\section*{Supply drop of a cell rail tapped from the back side}

\paragraph{The claim, with its premises.}
A row of stacked transistors draws its supply current from a straight metal rail. The rail has resistance $r$ per length, and the cells draw a steady current $j$ per length, the same at every position and independent of the local voltage. Taps of resistance $R_v>0$ connect the rail to a back-side plane, all of which is at the potential $V_0$. The rail occupies $0\le x\le Np$ with $N\ge 2$. Its taps sit at $x_n=(n-\frac12)p$, $n=1,\dots,N$, so that neighbouring taps are one pitch $p$ apart and each end of the rail lies half a pitch beyond the last tap. No current passes through the two ends. Each tap contacts the rail at a point. With $V(x)$ the rail potential, the drop is $u(x)=V_0-V(x)$, counted positive when the rail lies below the plane. The claim is
\begin{equation}
u_{\max}=\frac{r j p^2}{8}+R_v\,j\,p ,
\label{eq:claim}
\end{equation}
reached midway between neighbouring taps.

\paragraph{On the sign of the source term.}
Let $i(x)$ be the rail current, positive towards larger $x$. In a slice of length $dx$ away from the taps, the current $i(x)$ enters, $i(x+dx)$ leaves along the rail, and $j\,dx$ leaves into the cells. Charge conservation in the steady state therefore gives $i'=-j$. Ohm's law for the same slice gives $V'=-r i$, hence $u'=r i$. Together,
\begin{equation}
u'=r i,\qquad i'=-j,\qquad u''=-r j .
\label{eq:ode}
\end{equation}
The second derivative is negative, so the drop curves downward between taps and can have a maximum there.

\paragraph{On what a tap imposes.}
The rail potential is continuous at a tap, but the rail current is not. If $I_n$ is the current that tap $n$ feeds into the rail, then conservation at the contact point and Ohm's law in the tap give
\begin{equation}
I_n=i(x_n^+)-i(x_n^-)=\frac{u'(x_n^+)-u'(x_n^-)}{r},\qquad u(x_n)=R_v I_n .
\label{eq:tap}
\end{equation}
The open ends add $u'(0)=u'(Np)=0$.

\paragraph{On the equal sharing among taps.}
Conservation over the whole rail fixes the sum of the tap currents, $\sum_n I_n=Njp$. It does not fix each $I_n$, because current could pass along the rail from one tap's neighbourhood into the next. The equal share $I_n=jp$ thus needs a proof. The proof has two parts: a solution with equal shares is constructed, and then it is shown that there is no other.

\paragraph{On the construction.}
Divide the rail into $N$ tiles of length $p$, each with its tap at the centre, and look for a solution in which no current crosses a tile border. Let $s=|x-x_n|$ be the distance from the tap, $0\le s\le p/2$. The current flowing away from the tap at distance $s$ must supply the cells between $s$ and the border, so its size is
\begin{equation}
i_{\mathrm{out}}(s)=j\left(\frac p2-s\right).
\label{eq:iout}
\end{equation}
On both sides of the tap the drop grows with distance at the rate $r\,i_{\mathrm{out}}$. Integration from the tap outward gives
\begin{equation}
u(s)-u(0)=r j\int_0^s\left(\frac p2-t\right)dt=\frac{r j}{2}\left(p s-s^2\right).
\label{eq:profile}
\end{equation}
At the tap, a current $jp/2$ leaves to the right and an equal current leaves to the left. With the sign convention for $i$ these are $i(x_n^+)=jp/2$ and $i(x_n^-)=-jp/2$, so equation~(\ref{eq:tap}) gives
\begin{equation}
I_n=\frac{jp}{2}-\left(-\frac{jp}{2}\right)=jp,\qquad u(0)=R_v\,j\,p .
\label{eq:share}
\end{equation}
The complete profile in every tile is
\begin{equation}
u(s)=R_v\,j\,p+\frac{r j}{2}\left(p s-s^2\right).
\label{eq:full}
\end{equation}
Neighbouring tiles have the same value of $u$ at their common border, and $u'$ vanishes there from both sides. The pieces therefore join with continuous potential and continuous current. At the two rail ends $u'=0$ as well, so all the stated conditions hold.

\paragraph{On uniqueness.}
Suppose two functions satisfy equations~(\ref{eq:ode}) and (\ref{eq:tap}) and the end conditions, and let $w$ be their difference. The source $j$ cancels, so $w''=0$ between taps, $w'=0$ at the ends, and $w'(x_n^+)-w'(x_n^-)=r\,w(x_n)/R_v$ at each tap. Multiply $w''=0$ by $w$, integrate by parts over each piece of rail between successive taps or between a tap and an end, and add the pieces. The boundary terms at the ends vanish. Those at tap $n$ combine to $w(x_n)\left[w'(x_n^-)-w'(x_n^+)\right]$, so that
\begin{equation}
0=-\int_0^{Np}(w')^2\,dx-\frac{r}{R_v}\sum_{n=1}^{N}w(x_n)^2 .
\label{eq:unique}
\end{equation}
Both terms on the right are non-positive, so each is zero. Then $w$ is constant on every piece and zero at every tap, which makes it zero everywhere. The constructed profile is the solution, and the equal share $jp$ is proved.

\paragraph{On the location of the maximum.}
From equation~(\ref{eq:full}), $du/ds=r j(p/2-s)$, which is positive for $s<p/2$. The drop rises all the way from the tap to the tile border, and its largest value is
\begin{equation}
u\!\left(\frac p2\right)=R_v\,j\,p+\frac{r j}{2}\left(\frac{p^2}{2}-\frac{p^2}{4}\right)=R_v\,j\,p+\frac{r j p^2}{8}.
\label{eq:max}
\end{equation}
This is equation~(\ref{eq:claim}). An inner tile border is the midpoint between two taps. The two rail ends lie at the same distance $p/2$ from a tap and reach the same drop, so they are no worse than the midpoints.

\paragraph{On the factor one eighth.}
The current in a half tile falls linearly from $jp/2$ to zero, so its mean is $jp/4$. It flows through a half tile of resistance $rp/2$, and the product of the two is $rjp^2/8$. A rail of length $p$ fed from one end alone would carry $j(p-s)$ at distance $s$ from the feed, and its far end would drop by
\begin{equation}
r j\int_0^p(p-s)\,ds=\frac{r j p^2}{2},
\label{eq:oneend}
\end{equation}
four times as much. The difference comes from the feed length, which is $p/2$ in the tapped rail and enters squared.

\paragraph{On the current in the tap term.}
The rail term contains the current of half a tile, whereas the tap term contains that of a whole tile. The two half-tile currents separate at the contact point, after both have passed through the same tap. Writing $R_v\,jp/2$ would omit the cells on one side.

\paragraph{On cells that draw at separate points.}
Replace the uniform draw by $m$ equal point loads per tile, with $m$ even, each drawing $jp/m$ at the centre of one of $m$ equal slots. The uniqueness argument still applies, since the loads cancel in $w$. By the mirror symmetry of each tile, the solution with no current across the borders exists as before, with tap current $jp$. In a half tile the loads sit at $s_k=(k-\frac12)p/m$, $k=1,\dots,m/2$. The current of load $k$ flows through the rail from the tap to $s_k$ and contributes $r s_k\,jp/m$ to the drop at every point from $s_k$ to the border. At the border all contributions add:
\begin{equation}
\sum_{k=1}^{m/2} r\,\frac{jp}{m}\left(k-\frac12\right)\frac pm
=\frac{r j p^2}{m^2}\cdot\frac12\left(\frac m2\right)^2=\frac{r j p^2}{8}.
\label{eq:discrete}
\end{equation}
The sum uses $\sum_{k=1}^{q}(k-\frac12)=q^2/2$ with $q=m/2$. The worst drop is thus the same for every even $m$ as for the uniform draw. Beyond the outermost load no current flows, so the cell next to the midpoint already sees the full value.

\paragraph{On a check by power.}
Per tile the plane delivers the power $V_0\,jp$, and the cells receive $\int jV\,dx$. The difference is $j\int u\,dx$, which by equation~(\ref{eq:full}) equals
\begin{equation}
2j\int_0^{p/2}u\,ds=R_v\,j^2p^2+\frac{r j^2p^3}{12}.
\label{eq:lost}
\end{equation}
The Joule heat in the tap and in the two half tiles is
\begin{equation}
R_v(jp)^2+2r\int_0^{p/2}j^2\left(\frac p2-s\right)^2ds=R_v\,j^2p^2+\frac{r j^2p^3}{12}.
\label{eq:joule}
\end{equation}
The two expressions agree, as energy conservation requires. Division of equation~(\ref{eq:lost}) by $jp$ gives the mean drop $R_v\,jp+rjp^2/12$. The rail part of the mean is two thirds of the rail part of the maximum.

\paragraph{On the ground side.}
Equation~(\ref{eq:claim}) counts the supply rail alone. Let a ground rail have the same $r$, $R_v$, $p$ and tap positions, with its own plane at zero potential, and let it collect the current $j$ per length from the cells. Reversing the direction of every current turns its equations into those above, with the rise of the ground rail in place of $u$. The voltage across a cell at $x$ is then $V_0-2u(x)$, and the largest loss is $2u_{\max}$.

\paragraph{On which part dominates.}
The ratio of the rail part to the tap part of $u_{\max}$ is
\begin{equation}
\frac{r j p^2/8}{R_v\,j\,p}=\frac{r p}{8R_v}.
\label{eq:ratio}
\end{equation}
The draw $j$ cancels. The two parts are equal at the pitch $p_{\mathrm{eq}}=8R_v/r$. Above it the rail part is larger, and below it the tap part is.

\paragraph{Numerical illustration.}
For a model rail, assume a draw of $j=50~\mu\mathrm{A}/\mu\mathrm{m}$, $r=50~\Omega/\mu\mathrm{m}$, $R_v=20~\Omega$ and $p=4~\mu\mathrm{m}$. Each tap carries $jp=200~\mu\mathrm{A}$. The two parts of the drop are
\begin{equation}
\frac{r j p^2}{8}=5~\mathrm{mV},\qquad R_v\,j\,p=4~\mathrm{mV},
\label{eq:parts}
\end{equation}
and the worst supply drop of the model rail, midway between taps, is
\begin{equation}
u_{\max}=9~\mathrm{mV}.
\label{eq:number}
\end{equation}
The pitch of equal parts is $p_{\mathrm{eq}}=3.20~\mu\mathrm{m}$. The assumed pitch lies above it, so the rail part is the larger one.

The worst supply drop $u_{\max}$ and its two parts are plotted against the pitch $p$, with $j=50~\mu\mathrm{A}/\mu\mathrm{m}$, $r=50~\Omega/\mu\mathrm{m}$ and $R_v=20~\Omega$ held fixed. The tap part grows in proportion to $p$ and the rail part as $p^2$, so the rail part starts out smaller and overtakes the tap part at $p_{\mathrm{eq}}$.

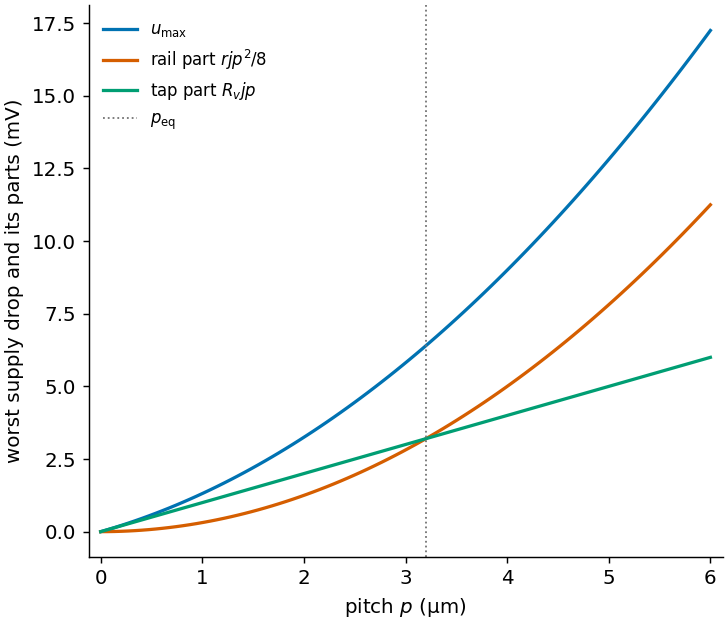

